# Does the fault energy alone set the shrinkage of an oxidation stacking fault?

The assumption I am checking is that adding one atom to the fault costs $\gamma A$ and nothing else. Here $\gamma$ is the stacking-fault energy per area and $A$ the fault area per atom. This leaves out the energy of the dislocation that bounds the fault. For small Frank loops I want to put it back.

**Premises.** I take an isolated, circular, extrinsic loop of radius $r$ in the bulk of a model semiconductor. Point defects are dilute and their diffusion is quasi-steady. The capture radius $r_c$ of the dislocation is much smaller than $r$. Far from the loop, $s_I=C_I/C_I^*$ and $s_V=C_V/C_V^*$ are the interstitial and vacancy concentrations relative to equilibrium. Growth counts as positive.

## Where the assumption enters

A ring absorbing $J$ interstitials per second, uniformly along its length, lowers the concentration at distance $r_c$ from its line by

$$\frac{J}{4\pi D_I}\left\langle\frac{1}{\text{distance}}\right\rangle=\frac{J\ln(8r/r_c)}{4\pi^2 D_I r}.$$

Hence $J=4\pi^2 rD_I(C_I-C_I^{\rm core})/L$, with $L=\ln(8r/r_c)$. The loop holds $N=\pi r^2/A$ atoms, so $dN/dt=(2\pi r/A)\,dr/dt$. Vacancies obey the same capture law, but each one absorbed removes an atom.

The core concentrations follow from local equilibrium. If the loop energy is $E$, an interstitial at the core has excess chemical potential $dE/dN$ and a vacancy has $-dE/dN$. With

$$x=\frac{1}{kT}\frac{dE}{dN},$$

the core values are $C_I^*e^{x}$ and $C_V^*e^{-x}$, and

$$\frac{dr}{dt}=\frac{2\pi A}{L}\Big\{D_IC_I^*\,[s_I-e^{x}]-D_VC_V^*\,[s_V-e^{-x}]\Big\}.$$

So far nothing has been said about $E$. The assumption enters here: setting $E=\pi r^2\gamma$ gives $x=x_0=\gamma A/kT$, the same for every radius.

## Putting the line energy back

The Burgers vector of a Frank loop is normal to the loop plane, so the bounding dislocation is pure edge all the way round. In isotropic elasticity, with shear modulus $\mu$ and Poisson ratio $\nu$, a straight edge dislocation has energy per length $\kappa\ln(\text{outer}/\text{inner cutoff})$, where

$$\kappa=\frac{\mu b^2}{4\pi(1-\nu)}.$$

For a loop the outer cutoff scales with $r$. The line energy is therefore $2\pi r\kappa$ times a logarithm of $r$ plus a constant. I absorb that constant, core energy included, into a length $\rho$ defined by

$$E_{\rm line}=2\pi\kappa r\left[\ln\frac{8r}{\rho}-1\right].$$

Differentiating $E=\pi r^2\gamma+E_{\rm line}$ and using $dN=2\pi r\,dr/A$, I get

$$\frac{dE}{dN}=A\left[\gamma+\frac{\kappa}{r}\ln\frac{8r}{\rho}\right],\qquad x=x_0(1+\lambda),\qquad \lambda(r)=\frac{\kappa}{\gamma r}\ln\frac{8r}{\rho}.$$

The correction has the sign of an added fault energy. It falls with $r$ whenever $8r/\rho>e$, which the premise of a large loop satisfies.

In an inert ambient, $s_I=s_V=1$. To first order in $x$, with $P=D_IC_I^*+D_VC_V^*$ and the model choice $\rho=r_c$,

$$\frac{dr}{dt}=-\frac{2\pi A^2P}{kT}\left[\frac{\gamma}{L}+\frac{\kappa}{r}\right].$$

The first term is the usual inert shrinkage. The second is the correction, and its logarithm has cancelled against the one from capture.

## How large it is for small loops

I use $T=$ 1400 K and these assumed parameters: $\gamma=$ 0.06 J/m², $A=$ 0.06 nm², $\mu=$ 60 GPa, $b=$ 0.3 nm, $\nu=$ 0.2 and $\rho=r_c=$ 0.5 nm. They give $\kappa=$ 0.537 nN and $x_0=$ 0.186. All numbers below belong to this model.

For the rates I keep the exponentials and assume equal transport by both defects, $D_IC_I^*=D_VC_V^*$. The inert bracket is then $-P\sinh x$, so line tension multiplies the shrinkage rate by $\sinh x/\sinh x_0$.

| $r$ (nm) | $\lambda$ | $x$ | Inert rate factor | Growth threshold $e^x$ |
|---|---|---|---|---|
| 10 | 4.54 | 1.03 | 6.54 | 2.81 |
| 20 | 2.58 | 0.667 | 3.83 | 1.95 |
| 50 | 1.20 | 0.409 | 2.25 | 1.51 |
| 200 | 0.361 | 0.254 | 1.37 | 1.29 |

Line tension and fault energy contribute equally, $\lambda=1$, at $r=$ 61.7 nm. Below that radius the "correction" is the larger term. The rate factor exceeds the first-order value $1+\lambda$ because $\sinh$ is convex for positive argument and vanishes at zero.

As a check on the core convention, I double $\rho$ in the energy alone. This lowers $\lambda$ at 10 nm by 0.621.

Integrating the inert rate from 50 nm down to 20 nm, with $L$ varying along the way, I find that the shrinkage takes 0.366 of the time predicted from $\gamma$ alone.

## What changes during oxidation

Let the two defects be in recombination equilibrium, $s_Is_V=1$, and write $s=s_I$. The bracket factorises:

$$\{\dots\}=(s-e^x)\left(D_IC_I^*+D_VC_V^*\frac{e^{-x}}{s}\right).$$

The second factor is positive, so a loop grows if $s>e^x$ and shrinks if $s<e^x$. With $\gamma$ alone the threshold is $e^{x_0}=$ 1.20 for all radii. At $s=$ 2 every loop would then grow.

With line tension there is a critical radius $r^*$, given by

$$kT\ln s=A\left[\gamma+\frac{\kappa}{r^*}\ln\frac{8r^*}{\rho}\right].$$

For $s=$ 2 it is 18.8 nm. Smaller loops shrink and larger ones grow, because the threshold falls with $r$. The 10 nm loop therefore shrinks in a supersaturation that the uncorrected law says should enlarge it.

Which loops grow at a given supersaturation when the two defects are in recombination equilibrium? The plot shows the growth threshold against radius, with line tension and with $\gamma$ alone, at $T=$ 1400 K and with the model parameters above held fixed. The threshold with line tension falls through $s=$ 2 at $r^*$ and is still above the flat threshold from $\gamma$ alone at 200 nm.

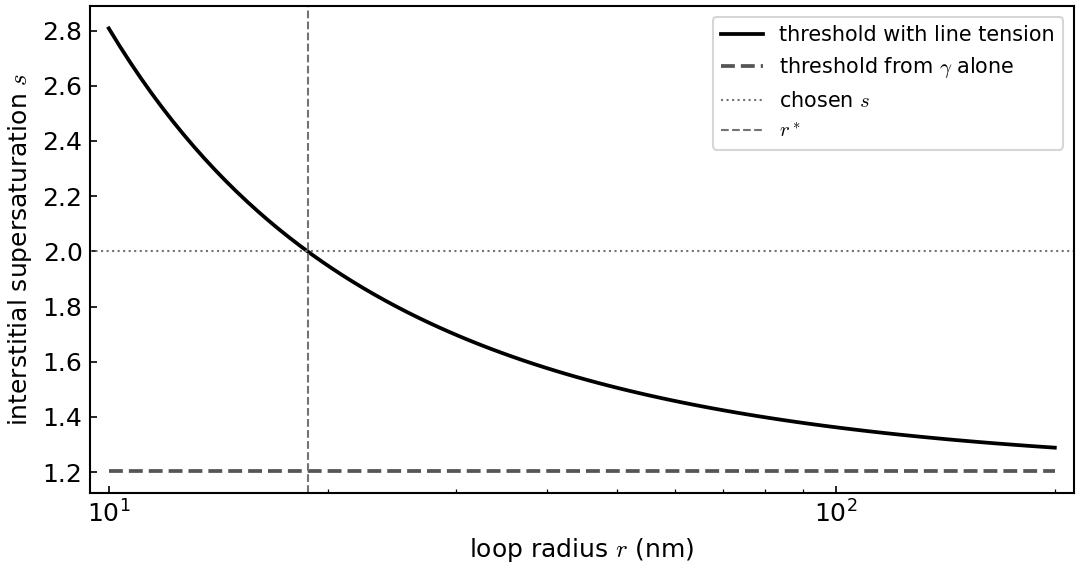

## And the retrogrowth time

Suppose the supersaturation drive decays as $t^{-1/4}$. To first order in the drive and in $x$, with $L$ frozen, the law with $\gamma$ alone is $dr/dt=\tfrac34at^{-1/4}-b_0$. Here $a$ measures the supersaturation drive and $b_0$ is the fault-energy shrinkage rate. Starting from $r=0$, this gives $r=at^{3/4}-b_0t$, with its peak at $t_0=(3a/4b_0)^4$.

Line tension changes the rate to

$$\frac{dr}{dt}=\frac{3a}{4}t^{-1/4}-b_0[1+\lambda(r)].$$

A loop of finite starting size that grows and then turns round at radius $r_m$ does so when this rate vanishes:

$$t_m=\left(\frac{3a}{4b_0[1+\lambda(r_m)]}\right)^4=\frac{t_0}{[1+\lambda(r_m)]^4}.$$

The fourth power amplifies the correction. For $r_m=$ 200 nm, where $\lambda$ is below one, retrogrowth begins at 0.291 of $t_0$.

My conclusion for this model is to replace $\gamma$ by $\gamma+(\kappa/r)\ln(8r/\rho)$ in both exponentials. For the small loops in the table this changes the shrinkage rate, and near $r^*$ it decides whether a loop grows at all.